# Dead-gate penalty on the transit frequency of a fin array

In a fin transistor the gate metal fills the trenches between the fins and covers their tops. The metal surface that faces a fin controls the drain current. The two end faces of the gate, which look across the spacers at source and drain, take up charge when the gate voltage changes, but in the model below they control no current. We call them the **dead gate**. We show that they lower the transit frequency as an extra gate length $\Delta L$ would, and we express $\Delta L$ through the dimensions of the array.

## 1. Geometry and premises

Let $x$ run across the fins, $y$ upward from the top of the isolation, and $z$ along the channel from source to drain. Both heights below are measured from $y=0$.

| Symbol | Meaning |
|---|---|
| $H$, $T$, $P$ | fin height, thickness and pitch, with $T<P$ |
| $H_g$ | height of the gate metal, with $H_g>H$ |
| $h_c=H_g-H$ | thickness of the gate cap above the fin tops |
| $L$ | gate length along $z$ |
| $s$, $\varepsilon$ | thickness along $z$ and absolute permittivity of each spacer |
| $C_{ox}$ | gate-to-channel capacitance per unit area |
| $v$ | carrier velocity in the channel |

The transistor is an n-channel device with its source grounded. Terminal currents count as positive into the device, and small signals vary as $e^{j\omega t}$ with $\omega=2\pi f$. The premises are:

1. **Periodic array.** Identical rectangular fins are connected in parallel, each in a cell of width $P$. The ends of the array are left out.
2. **Thin gate dielectric.** The dielectric is a sheet of no geometric thickness, with the same $C_{ox}$ on both sidewalls and on the top of the fin.
3. **Velocity-saturated channel.** Electrons move at one bias-independent velocity $v$ along the whole gate. At the source end the magnitude of their charge per unit area is $C_{ox}(V_G-V_T)$, where the gate voltage $V_G$ exceeds a constant threshold $V_T$. The gate carries the opposite of the channel charge.
4. **Parallel-plate spacers.** Source and drain each present a conducting wall that spans the full pitch and the full gate height, at a distance $s$ from the gate. The spacer field points along $z$ and is confined to the region between the gate metal and that wall.
5. **No other elements.** The model contains no fringing or substrate capacitance, no series resistance and no gate leakage. The fin segments that pass through the spacers add neither delay nor capacitance.
6. **Quasi-static response.** The charges and the transport current take their steady-state values at the instantaneous terminal voltages.

All charges, currents and capacitances below refer to one cell.

## 2. The active gate

The gate controls two sidewalls of height $H$ and a top of width $T$. The channel width per cell is therefore

$$W=2H+T. \tag{1}$$

Let $\sigma(z)$ be the magnitude of the electron charge per unit area. In the steady state the current $W\sigma(z)v$ is the same at every $z$, because charge is conserved. Since $v$ is constant, $\sigma$ is uniform and equals its value at the source end. The drain current and the magnitude of the channel charge are then

$$I_D=WC_{ox}v\,(V_G-V_T),\qquad Q_{ch}=\int_0^L W\sigma\,dz=WLC_{ox}(V_G-V_T). \tag{2}$$

Differentiating with respect to $V_G$ gives the transconductance and the intrinsic gate capacitance:

$$g_m=WC_{ox}v,\qquad C_i=WLC_{ox}. \tag{3}$$

Their ratio $C_i/g_m=L/v$ is the time an electron takes to pass under the gate.

## 3. The dead gate

Consider one end face of the gate, in the $x$–$y$ plane. Over the trench, of width $P-T$, the metal extends from $y=0$ to $H_g$. Over the fin, of width $T$, it extends from $y=H$ to $H_g$. The area of the face is the sum of these two rectangles:

$$A=(P-T)H_g+T(H_g-H)=PH_g-TH. \tag{4}$$

This is the cell's cross-section up to the gate height, less the window through which the fin passes. Substituting $H_g=H+h_c$ gives a second useful form,

$$A=(P-T)H+Ph_c, \tag{5}$$

whose first term is the metal between the fins and whose second is the continuous cap above them.

By premise 4 the potential in a spacer depends on $z$ alone. Laplace's equation makes it linear, so a voltage $V$ across the spacer sets up a field $V/s$. By Gauss's law the face carries a charge $\varepsilon AV/s$. Each spacer thus has the capacitance

$$C_{sp}=\frac{\varepsilon A}{s}=\frac{\varepsilon\,(PH_g-TH)}{s}. \tag{6}$$

One such capacitor joins the gate to the source, and another joins it to the drain.

## 4. Short-circuit current gain

With the drain at voltage $V_D$, the gate charge is, apart from a constant,

$$Q_G=Q_{ch}+C_{sp}V_G+C_{sp}(V_G-V_D). \tag{7}$$

The channel charge $-Q_{ch}$ is supplied through source and drain. Assign a fixed fraction $\chi$ of it to the drain, with $0\le\chi\le1$; its value will drop out of the result. The drain charge is then

$$Q_D=-\chi Q_{ch}-C_{sp}(V_G-V_D). \tag{8}$$

The current gain is defined with the output shorted for the signal, so $V_D$ stays constant while a small signal $v_g$ is applied to the gate. By premise 6 the gate current is $dQ_G/dt$, and the total drain current is $I_D+dQ_D/dt$. Their signal parts are

$$i_g=j\omega C_{gg}v_g,\qquad i_d=(g_m-j\omega C_{dg})\,v_g, \tag{9}$$

where

$$C_{gg}=C_i+2C_{sp},\qquad C_{dg}=\chi C_i+C_{sp}. \tag{10}$$

Both spacers load the input, because source and drain are both at signal ground. This is the origin of the factor 2 in $C_{gg}$. The current gain $h_{21}=i_d/i_g$ follows from (9):

$$h_{21}=\frac{g_m-j\omega C_{dg}}{j\omega C_{gg}},\qquad |h_{21}|^2=\left(\frac{g_m}{\omega C_{gg}}\right)^2+\left(\frac{C_{dg}}{C_{gg}}\right)^2. \tag{11}$$

As the frequency falls, the first term grows while the second stays fixed, so $|h_{21}|$ approaches a line proportional to $1/f$. We define the **transit frequency** $f_T$ as the frequency at which this low-frequency line, extrapolated, reaches unit gain:

$$f_T\equiv\lim_{f\to0}f\,|h_{21}|=\frac{g_m}{2\pi C_{gg}}. \tag{12}$$

The term containing $C_{dg}$ vanishes in the limit and takes $\chi$ with it. With this definition, premise 6 is needed at low frequency and need not hold at $f_T$ itself.

## 5. The added length

Insert (3), (6) and (10) into (12), and write the result as a delay:

$$\frac{1}{2\pi f_T}=\frac{WLC_{ox}+2\varepsilon A/s}{WC_{ox}v}=\frac1v\left[L+\frac{2\varepsilon A}{sC_{ox}W}\right]. \tag{13}$$

The second term in the bracket is a length that adds to $L$. With $W$ from (1) and $A$ from (4),

$$\boxed{\,f_T=\frac{v}{2\pi\,(L+\Delta L)},\qquad \Delta L=\frac{2\varepsilon\,(PH_g-TH)}{s\,C_{ox}\,(2H+T)}\,} \tag{14}$$

This holds under premises 1 to 6. Since $WC_{ox}\Delta L=2C_{sp}$, the added length is the length of active gate that would have the same capacitance as the two dead faces together. For an array of $N$ fins, $g_m$ and $C_{gg}$ are both multiplied by $N$, so adding fins leaves $f_T$ unchanged.

Without the spacer capacitances the transit frequency would be $f_0=v/(2\pi L)$. The fractional penalty is

$$1-\frac{f_T}{f_0}=\frac{\Delta L}{L+\Delta L}. \tag{15}$$

The length $\Delta L$ contains neither $L$ nor $v$. Shortening the gate at a fixed cross-section and fixed spacers therefore raises the penalty, and the return on gate scaling diminishes:

$$\frac{\partial\ln f_T}{\partial\ln L}=-\frac{L}{L+\Delta L}. \tag{16}$$

At $L=\Delta L$ half of $f_0$ is lost. For any gate length, $f_T$ stays below $v/(2\pi\Delta L)$.

## 6. Tall fins

Define the dimensionless ratio of the spacer's capacitance per unit area to that of the gate dielectric,

$$\kappa=\frac{\varepsilon}{sC_{ox}}. \tag{17}$$

Use the area in the form (5), and divide numerator and denominator by $2H$:

$$\Delta L=2\kappa\,\frac{(P-T)H+Ph_c}{2H+T}=\kappa(P-T)\,\frac{1+\dfrac{Ph_c}{(P-T)H}}{1+\dfrac{T}{2H}}. \tag{18}$$

The last fraction tends to 1 when the fin is tall, $T\ll2H$, and the gate height is near the fin height in the sense $h_c\ll H(P-T)/P$. In this limit

$$\Delta L\to\Delta L_\infty=\frac{\varepsilon\,(P-T)}{s\,C_{ox}}. \tag{19}$$

The fin height has cancelled. Each increment $dH$ adds two strips of active sidewall, of total capacitance $2LC_{ox}\,dH$, and two strips of dead face, of total capacitance $2\varepsilon(P-T)\,dH/s$. Their ratio is $\Delta L_\infty/L$ at any height, so taller fins cannot remove the penalty. The limiting length is reduced by a narrower trench, a thicker spacer, a lower spacer permittivity or a larger $C_{ox}$.

To find the side from which the limit is approached, subtract (19) from (18) over the common denominator $2H+T$. The terms proportional to $H$ cancel in the numerator, leaving

$$\Delta L-\Delta L_\infty=\frac{2\kappa P\,(h_c-h_*)}{2H+T},\qquad h_*=\frac{T(P-T)}{2P}. \tag{20}$$

For a cap thicker than $h_*$, the added length lies above $\Delta L_\infty$ and falls toward it as $H$ grows at fixed $h_c$. For a thinner cap it lies below and rises toward it. Raising the fins at fixed cap thickness thus improves $f_T$ when $h_c>h_*$.

## 7. Numerical illustration

Take an array with pitch $P$ = 42 nm and fin height $H$ = 42 nm. The remaining parameters are assumed values for a model transistor, and the results are those of this model:

- fin thickness $T$ = 7 nm;
- cap thickness $h_c$ = 20 nm, so that $H_g$ = 62 nm;
- gate length $L$ = 20 nm;
- spacer thickness $s$ = 6 nm, with relative permittivity $\varepsilon/\varepsilon_0$ = 5;
- gate capacitance $C_{ox}$ = 30 fF/µm²;
- carrier velocity $v$ = 100 nm/ps.

The quantities for one cell are:

| Quantity | Equation | Value |
|---|---|---|
| Channel width $W$ | (1) | 91 nm |
| Transconductance $g_m$ | (3) | 0.273 mS |
| Intrinsic capacitance $C_i$ | (3) | 0.0546 fF |
| Area of one dead face $A$ | (4) | 2310 nm² |
| Capacitance of one spacer $C_{sp}$ | (6) | 0.0170 fF |
| Input capacitance $C_{gg}$ | (10) | 0.0887 fF |
| Capacitance ratio $\kappa$ | (17) | 0.246 |
| Added length $\Delta L$ | (14) | 12.5 nm |

By (18), the metal between the fins contributes 7.95 nm to the added length, and the cap contributes 4.54 nm. The tall-fin limit (19) is $\Delta L_\infty$ = 8.61 nm. The cap is thicker than $h_*$ = 2.92 nm, so this array lies above the limit, by 3.88 nm according to (20). Raising the fins without bound at the same cap thickness would bring $f_T$ up toward 556 GHz.

At the given fin height, the transit time of 0.200 ps is joined by a dead-gate delay of 0.125 ps. The transit frequency falls from $f_0$ = 796 GHz to $f_T$ = **490 GHz**, a penalty of 38.4 %. Halving the gate length with everything else fixed would double $f_0$, but would raise $f_T$ by a factor of 1.44, to 708 GHz.

The gate length $L$ is varied in the figure, with the cross-section, the spacers, $C_{ox}$ and $v$ held at the values above. For long gates $f_T$ runs close to $f_0$, but it is only half of $f_0$ at $L=\Delta L$ = 12.5 nm, and for shorter gates it levels off toward $v/(2\pi\Delta L)$ = 1270 GHz. The tall-fin curve, with $\Delta L_\infty$ = 8.61 nm in place of $\Delta L$, lies higher but levels off in the same way.

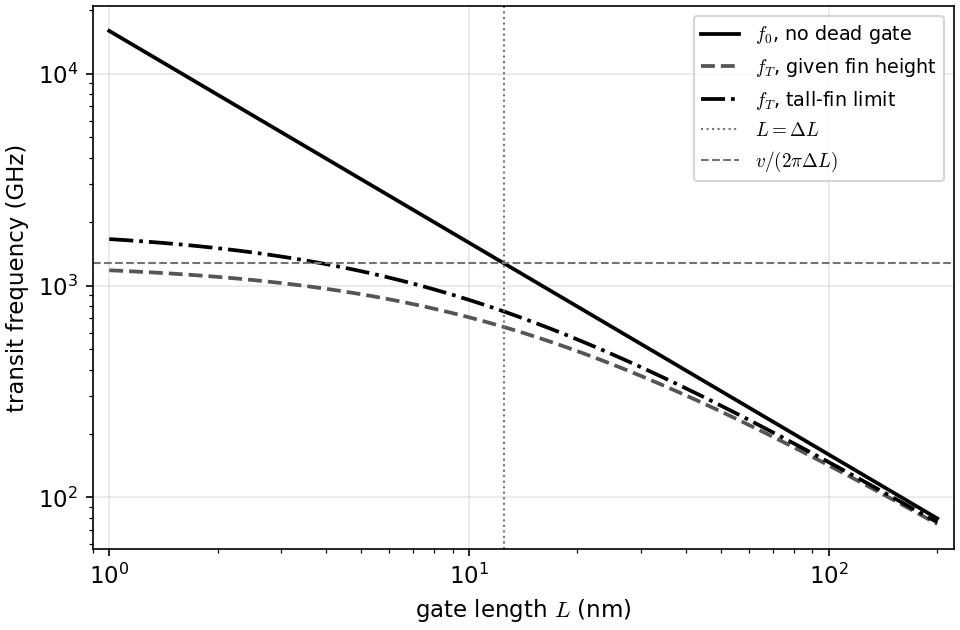

